# Time-step bias in Langevin sampling of an H₂ stretch

Dear colleague, the problem below takes the stretch of H₂ as a harmonic oscillator and asks how a finite time step distorts the sampled bond length.

## Problem

Let $x$ be the bond length minus its equilibrium value, and let $\mu=m_\mathrm{H}/2$ be the reduced mass, with $m_\mathrm{H}=$ 1.008 amu. The model Hamiltonian is

$$H=-\frac{\hbar^2}{2\mu}\frac{d^2}{dx^2}+\frac12\mu\omega^2x^2 ,$$

with an assumed quantum $\hbar\omega=$ 0.5 eV. All results below are therefore those of the model. Its ground state is $\Psi(x)=\exp(-\mu\omega x^2/2\hbar)$.

A walker samples $\Psi^2$ by the Euler step

$$x'=x+\frac{\hbar\tau}{\mu}\,\frac{d\ln\Psi}{dx}+\sqrt{\frac{\hbar\tau}{\mu}}\;\eta ,$$

where the $\eta$ are independent normal numbers of mean 0 and variance 1. Every move is accepted, which is what "unadjusted" means. The step $\tau$ has the dimension of time and is set to 0.2 fs.

1. Find the stationary variance of $x$, its relative bias, and the resulting error of the mean potential energy.
2. Find the step at which the sampling becomes unstable.
3. Find the integrated autocorrelation time of $x$, and the number of steps that gives the mean of $x$ a standard error $\delta=$ 0.1 pm.
4. Find the step that lowers the relative bias of the variance to 1 %, and the number of steps then needed for the same $\delta$.

## Solution

**The target.** In continuous time the walker density $P$ has the flux

$$J=\frac{\hbar}{\mu}\frac{d\ln\Psi}{dx}P-\frac{\hbar}{2\mu}\frac{dP}{dx}.$$

For $P\propto\Psi^2$ the two terms cancel, so $\Psi^2$ is stationary. It is a Gaussian of variance

$$\sigma_0^2=\frac{\hbar}{2\mu\omega}.$$

The data give $\omega=$ 0.760 fs⁻¹ and $\hbar/\mu=$ 126 pm² fs⁻¹. Hence $\sigma_0^2=$ 82.9 pm², or $\sigma_0=$ 9.11 pm.

**The discrete chain.** Since $d\ln\Psi/dx=-\mu\omega x/\hbar$, the Euler step is linear:

$$x'=\rho x+\sqrt{\frac{\hbar\tau}{\mu}}\;\eta,\qquad \rho=1-\omega\tau .$$

Let every walker start at $x=0$. The mean then stays zero. The new noise is independent of $x$, so the variance $s_n$ after $n$ steps obeys

$$s_{n+1}=\rho^2s_n+\frac{\hbar\tau}{\mu}.$$

Setting $s_{n+1}=s_n=s$ and using $1-\rho^2=\omega\tau(2-\omega\tau)$ gives

$$s=\frac{\hbar}{\mu\omega(2-\omega\tau)} .$$

In units with $\hbar=\mu=1$ and $w=\omega$, this is $1/[w(2-w\tau)]$ in place of $1/(2w)$. The chain adds independent Gaussian terms, so its stationary density is again a Gaussian, with the variance $s$.

**1. Bias.** Dividing by $\sigma_0^2$ gives the relative bias

$$b=\frac{s}{\sigma_0^2}-1=\frac{\omega\tau}{2-\omega\tau}=\frac{\omega\tau}{2}+O\big((\omega\tau)^2\big).$$

Here $\omega\tau=$ 0.152, so $s=$ 89.8 pm² and $b=$ 8.22 %. The first-order term alone would give 7.60 %.

The full bias rises above its first-order term, and the gap between them widens as the step grows. Both are plotted against $\tau$ with $\hbar\omega$ held at 0.5 eV, and the vertical line marks the given step of 0.2 fs.

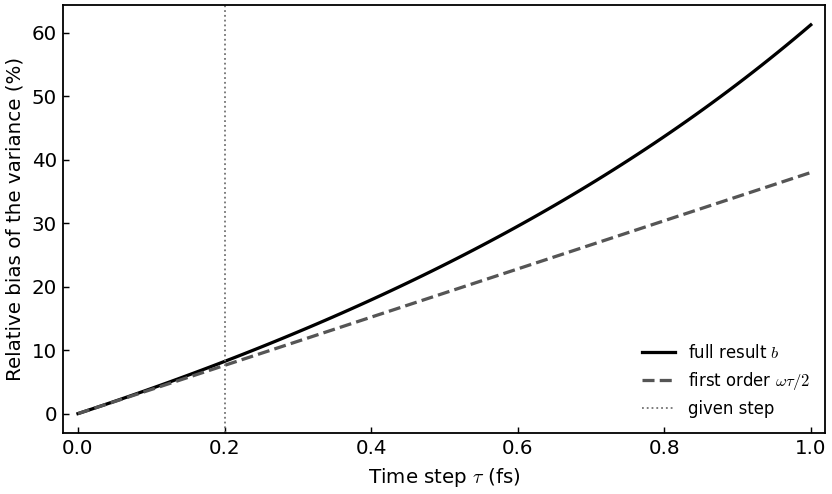

The mean potential energy is $\frac12\mu\omega^2\langle x^2\rangle$. Its value for $\Psi^2$ is $\hbar\omega/4=$ 125 meV, and the chain overestimates it by

$$\Delta V=\frac{\hbar\omega}{4}\,b ,$$

which is 10.3 meV.

The total energy doesn't reveal this error. Inserting $\Psi$ into the local energy gives

$$\frac{H\Psi}{\Psi}=\frac{\hbar\omega}{2}-\frac12\mu\omega^2x^2+\frac12\mu\omega^2x^2=\frac{\hbar\omega}{2}$$

at every $x$. The excess potential energy is cancelled by an equal deficit in the local kinetic energy, whatever density the walkers have.

**2. Stability.** The recursion for the variance has the solution

$$s_n=s+\rho^{2n}(s_0-s),\qquad \omega\tau\neq2 .$$

It converges to $s$ if $|\rho|<1$, that is, for $0<\omega\tau<2$. At $\omega\tau=2$ the variance grows by $\hbar\tau/\mu$ in each step. For $\omega\tau>2$ the expression for $s$ is negative, so $s_0-s$ is positive and is multiplied by a growing power. The sampling is therefore stable for

$$\tau<\frac{2}{\omega},$$

and the limit is 2.63 fs. The chosen step lies below it.

**3. Correlation and run length.** Iterating the step $k$ times gives $x_{n+k}=\rho^kx_n$ plus noise independent of $x_n$. In the stationary state the normalized autocorrelation is thus $\rho^k$. With the convention that $\tau_\mathrm{int}$ is counted in steps and equals 1 for independent samples,

$$\tau_\mathrm{int}=1+2\sum_{k=1}^{\infty}\rho^k=\frac{1+\rho}{1-\rho}=\frac{2-\omega\tau}{\omega\tau}.$$

This gives $\tau_\mathrm{int}=$ 12.2 steps. Comparison with $b$ shows that

$$b\,\tau_\mathrm{int}=1 .$$

A smaller bias is paid for by a proportionally longer memory, counted in steps.

The average $\bar x$ of $N$ successive stationary values has the variance

$$\operatorname{Var}(\bar x)=\frac{s}{N}\left[1+2\sum_{k=1}^{N-1}\Big(1-\frac kN\Big)\rho^k\right]
=\frac{s}{N}\left[\tau_\mathrm{int}-\frac{2\rho(1-\rho^N)}{N(1-\rho)^2}\right].$$

To leading order in $1/N$ the second term in the last bracket drops out. For both runs computed here it is less than one thousandth of the first. Setting the variance equal to $\delta^2$ and inserting $s$ and $\tau_\mathrm{int}$ gives

$$N=\frac{s\,\tau_\mathrm{int}}{\delta^2}=\frac{\hbar}{\mu\omega^2\tau\,\delta^2}.$$

The factor $2-\omega\tau$ has cancelled. The total sampled time $N\tau=\hbar/(\mu\omega^2\delta^2)$ is therefore independent of the step to this order. It is 21.8 ps, which at the given step means $N=$ 1.09 × 10⁵ steps after the chain has become stationary.

**4. The smaller step.** Solving $b=\omega\tau/(2-\omega\tau)$ for the step gives

$$\tau=\frac{2b}{\omega(1+b)} .$$

For $b=$ 1 % the step is 0.0261 fs. The relation $b\,\tau_\mathrm{int}=1$ gives $\tau_\mathrm{int}=$ 100 steps, and the same total time now takes $N=$ 8.38 × 10⁵ steps.

| Quantity | Given step | Smaller step |
|---|---:|---:|
| $\tau$ (fs) | 0.2 | 0.0261 |
| $\omega\tau$ | 0.152 | 0.0198 |
| Relative bias of the variance (%) | 8.22 | 1 |
| Excess potential energy (meV) | 10.3 | 1.25 |
| $\tau_\mathrm{int}$ (steps) | 12.2 | 100 |
| $N$ for the required $\delta$ (steps) | 1.09 × 10⁵ | 8.38 × 10⁵ |

The smaller step multiplies the number of steps by 7.67. A longer run at the original step would reduce the statistical error but leave the bias $b$ unchanged, because $b$ depends on $\omega\tau$ and not on $N$.